# Cubic-logarithm capacity of a diffusive RC wire

**Aim.** I want the largest information rate that a resistive wire of length $L$ carries when the spectral density of the transmitted power has a ceiling. The answer should show how the rate depends on $L$ and on the signal-to-noise ratio.

## Premises and conventions

1. The wire has constant resistance $r$ and capacitance $c$ per unit length. Series inductance and shunt conductance are set to zero. I write $R=rL$ and $C=cL$.
2. Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$ and $f>0$. All spectral densities are one-sided.
3. The wire is matched: its far end is terminated in its own characteristic impedance at each frequency, so nothing is reflected.
4. The signal power entering the wire has a density of at most $S$. The noise is stationary, Gaussian, additive and independent of the signal. Counted as power absorbed in the termination, it has the flat density $N$. I define $G=S/N$, a pure number, and take $G>1$.
5. Capacity $K$ means the Shannon limit in bits per second, with no limit on coding delay.

## Step 1: power gain

The line equations are

$$\frac{dV}{dx}=-rI,\qquad \frac{dI}{dx}=-j\omega c\,V .$$

Eliminating $I$ gives $V''=j\omega rc\,V$, so

$$V=Ae^{-\gamma x}+Be^{\gamma x},\qquad \gamma=\sqrt{j\omega rc}=(1+j)\sqrt{\frac{\omega rc}{2}} .$$

The first line equation then gives

$$I=\frac{\gamma}{r}\left(Ae^{-\gamma x}-Be^{\gamma x}\right).$$

The characteristic impedance is $Z_0=r/\gamma$. The termination requires $V(L)=Z_0I(L)$, which forces $B=0$.

The mean power passing $x$ is

$$P(x)=\tfrac12\,\mathrm{Re}(VI^*)=\frac{|A|^2\,\mathrm{Re}\,\gamma}{2r}\,e^{-2x\,\mathrm{Re}\,\gamma}.$$

The prefactor is the same at both ends, so the power gain is

$$\frac{P(L)}{P(0)}=e^{-2L\,\mathrm{Re}\,\gamma}=e^{-\sqrt{2\omega RC}}=e^{-\sqrt{4\pi fRC}} .$$

## Step 2: capacity as an integral

At frequency $f$ the received signal-to-noise ratio is at most $Ge^{-\sqrt{4\pi fRC}}$. For a linear channel with Gaussian noise, Shannon's theorem gives $\log_2(1+\text{signal-to-noise ratio})$ bits per second per hertz. This increases with the signal density, so the best choice is to transmit at the ceiling $S$ at each frequency in use.

I first use a band from 0 to $f_{\max}$, which needs the finite power $Sf_{\max}$, and then let $f_{\max}\to\infty$:

$$K=\int_0^\infty \log_2\!\left(1+Ge^{-\sqrt{4\pi fRC}}\right)df .$$

The integral converges, because $\ln(1+y)\le y$ bounds the integrand by a multiple of $e^{-\sqrt{4\pi fRC}}$.

Now I substitute $u=\sqrt{4\pi fRC}$, so that $df=u\,du/(2\pi RC)$, and set $g=\ln G$:

$$K=\frac{J(g)}{2\pi\ln 2\;RC},\qquad J(g)=\int_0^\infty u\,\ln\!\left(1+e^{g-u}\right)du .$$

## Step 3: evaluating the integral

The received signal density equals the noise density at $u=g$, so I split there. Let $\ell(v)=\ln(1+e^{-v})$.

**Below the split**, $\ln(1+e^{g-u})=(g-u)+\ell(g-u)$. The first part gives

$$\int_0^g u(g-u)\,du=\frac{g^3}{2}-\frac{g^3}{3}=\frac{g^3}{6}.$$

With $v=g-u$, the second part is $\int_0^g(g-v)\,\ell(v)\,dv$.

**Above the split**, I put $v=u-g$ and obtain the tail

$$T(g)=\int_0^\infty(g+v)\,\ell(v)\,dv .$$

To combine the pieces, I extend the integral below the split to infinity and subtract what I added:

$$\int_0^g(g-v)\,\ell\,dv=\int_0^\infty(g-v)\,\ell\,dv+\varepsilon(g),\qquad \varepsilon(g)=\int_g^\infty(v-g)\,\ell(v)\,dv .$$

In the sum with $T$, the terms in $v\,\ell(v)$ cancel:

$$J(g)=\frac{g^3}{6}+2g\int_0^\infty\ell(v)\,dv+\varepsilon(g).$$

For the remaining integral I expand $\ell(v)=\sum_{k\ge1}(-1)^{k+1}e^{-kv}/k$. For $v>0$ this is an alternating series with decreasing terms, so the error after $n$ terms is at most $e^{-(n+1)v}/(n+1)$. The integral of that bound is $1/(n+1)^2$, which tends to zero. Integration term by term is therefore allowed:

$$\int_0^\infty\ell(v)\,dv=\sum_{k\ge1}\frac{(-1)^{k+1}}{k^2}=\frac{\pi^2}{12}.$$

The remainder is bounded through $0<\ell(v)<e^{-v}$:

$$0<\varepsilon(g)<\int_g^\infty(v-g)e^{-v}\,dv=e^{-g}=\frac1G .$$

Hence

$$J(g)=\frac{g^3}{6}+\frac{\pi^2g}{6}+\varepsilon(g),\qquad 0<\varepsilon(g)<\frac1G .$$

## Step 4: the cubic law

Inserting $J$ into the expression for $K$ gives

$$K=\frac{(\ln G)^3}{12\pi\ln2\;RC}\left[1+\frac{\pi^2}{(\ln G)^2}+\frac{6\,\varepsilon}{(\ln G)^3}\right].$$

The bracket tends to 1 as $G\to\infty$, so the high-signal capacity is

$$\boxed{K\simeq K_0=\frac{(\ln G)^3}{12\pi\ln 2\;RC}}$$

The bracket also tells me what "high signal" means here: the condition is $(\ln G)^2\gg\pi^2$, which is more demanding than $G\gg1$. Both correction terms are positive, so $K_0$ lies below $K$.

Step 4 is shown here as the products $K\,RC$ and $K_0\,RC$ against $G$, which hold for any value of $RC$; the small term $\varepsilon$ is left out of $K$. At the marked value $\ln G=\pi$, or $G=$ 23.1, the full capacity is still twice the cubic law, although $G$ is already well above 1. The two curves draw together only slowly as $G$ increases further.

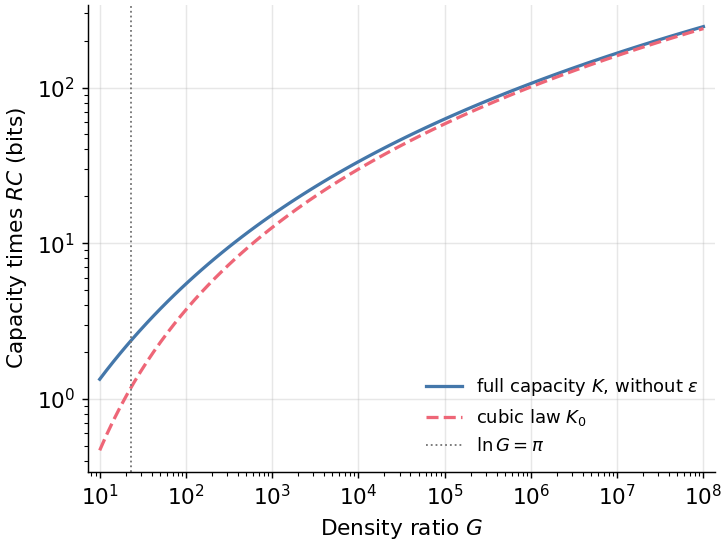

Since $RC=rcL^2$, fixed $r$, $c$ and $G$ give $K\propto1/L^2$. This scaling holds for the full expression as well as for $K_0$, because $J$ depends on $G$ alone.

## Step 5: the same law at finite power

A flat density over an unlimited band would need unlimited power. I therefore check what is lost if the transmitter stops at the split, $u=g$, which is the frequency

$$f_G=\frac{(\ln G)^2}{4\pi RC}.$$

The transmitted power is then $Sf_G$. The loss in $J$ is the tail $T$. The same expansion, with the error bound multiplied by $v$ before integration, gives $\int_0^\infty v\,\ell\,dv=\sum_{k\ge1}(-1)^{k+1}/k^3=\tfrac34\zeta(3)$, so

$$T(g)=\frac{\pi^2g}{12}+\frac34\zeta(3).$$

This grows linearly in $g$, while $J$ grows as $g^3$. The band-limited capacity

$$K_b=\frac{J(g)-T(g)}{2\pi\ln2\;RC}$$

therefore has the same leading term $K_0$. The part of $J$ below the split is $g^3/6$ plus a positive integral, so $K_0<K_b<K$.

The transmitted energy per bit follows at leading order:

$$\frac{Sf_G}{K_0}=\frac{3\ln2}{\ln G}\,S .$$

**Consequence for repeaters.** I cut the wire into $n$ equal matched sections, with a repeater between neighbours that decodes and re-encodes, and I keep $S$ and $N$ the same in each section. Each section has $RC/n^2$ in place of $RC$, so the chain supports any rate below $n^2K_b$. Each transmitter uses the power $n^2Sf_G$, and there are $n$ of them. At rates approaching this limit, the transmitted energy per bit approaches $n$ times that of the undivided wire at $K_b$. The energy used inside the repeaters is not part of this count.

## Illustration: a 10 mm model line

I take a model metal line of length 10 mm. Its assumed parameters are:

- width 200 nm and thickness 400 nm
- effective resistivity 2.5 × 10⁻⁸ Ω m
- capacitance 0.2 pF/mm
- density ratio $G=$ 10⁶

From $r=\rho/(\text{width}\times\text{thickness})$, with $\rho$ the resistivity, the totals are $R=$ 3125 Ω and $C=$ 2 pF. Their product is $RC=$ 6.25 ns, and $\ln G=$ 13.8.

| Quantity | Value |
|---|---|
| Cubic law $K_0$ | 16.1 Gbit/s |
| Band-limited capacity $K_b$ | 16.5 Gbit/s |
| Capacity $K$ without band limit | 17.0 Gbit/s |
| Band edge $f_G$ | 2.43 GHz |

In the last two capacities I have dropped $\varepsilon$, which is smaller than $1/G$ in $J$. The full capacity exceeds the cubic law by 5.17 %, which is the term $\pi^2/(\ln G)^2$. These rates belong to the model line with its assumed parameters: **the cubic law gives it 16.1 Gbit/s over 10 mm.**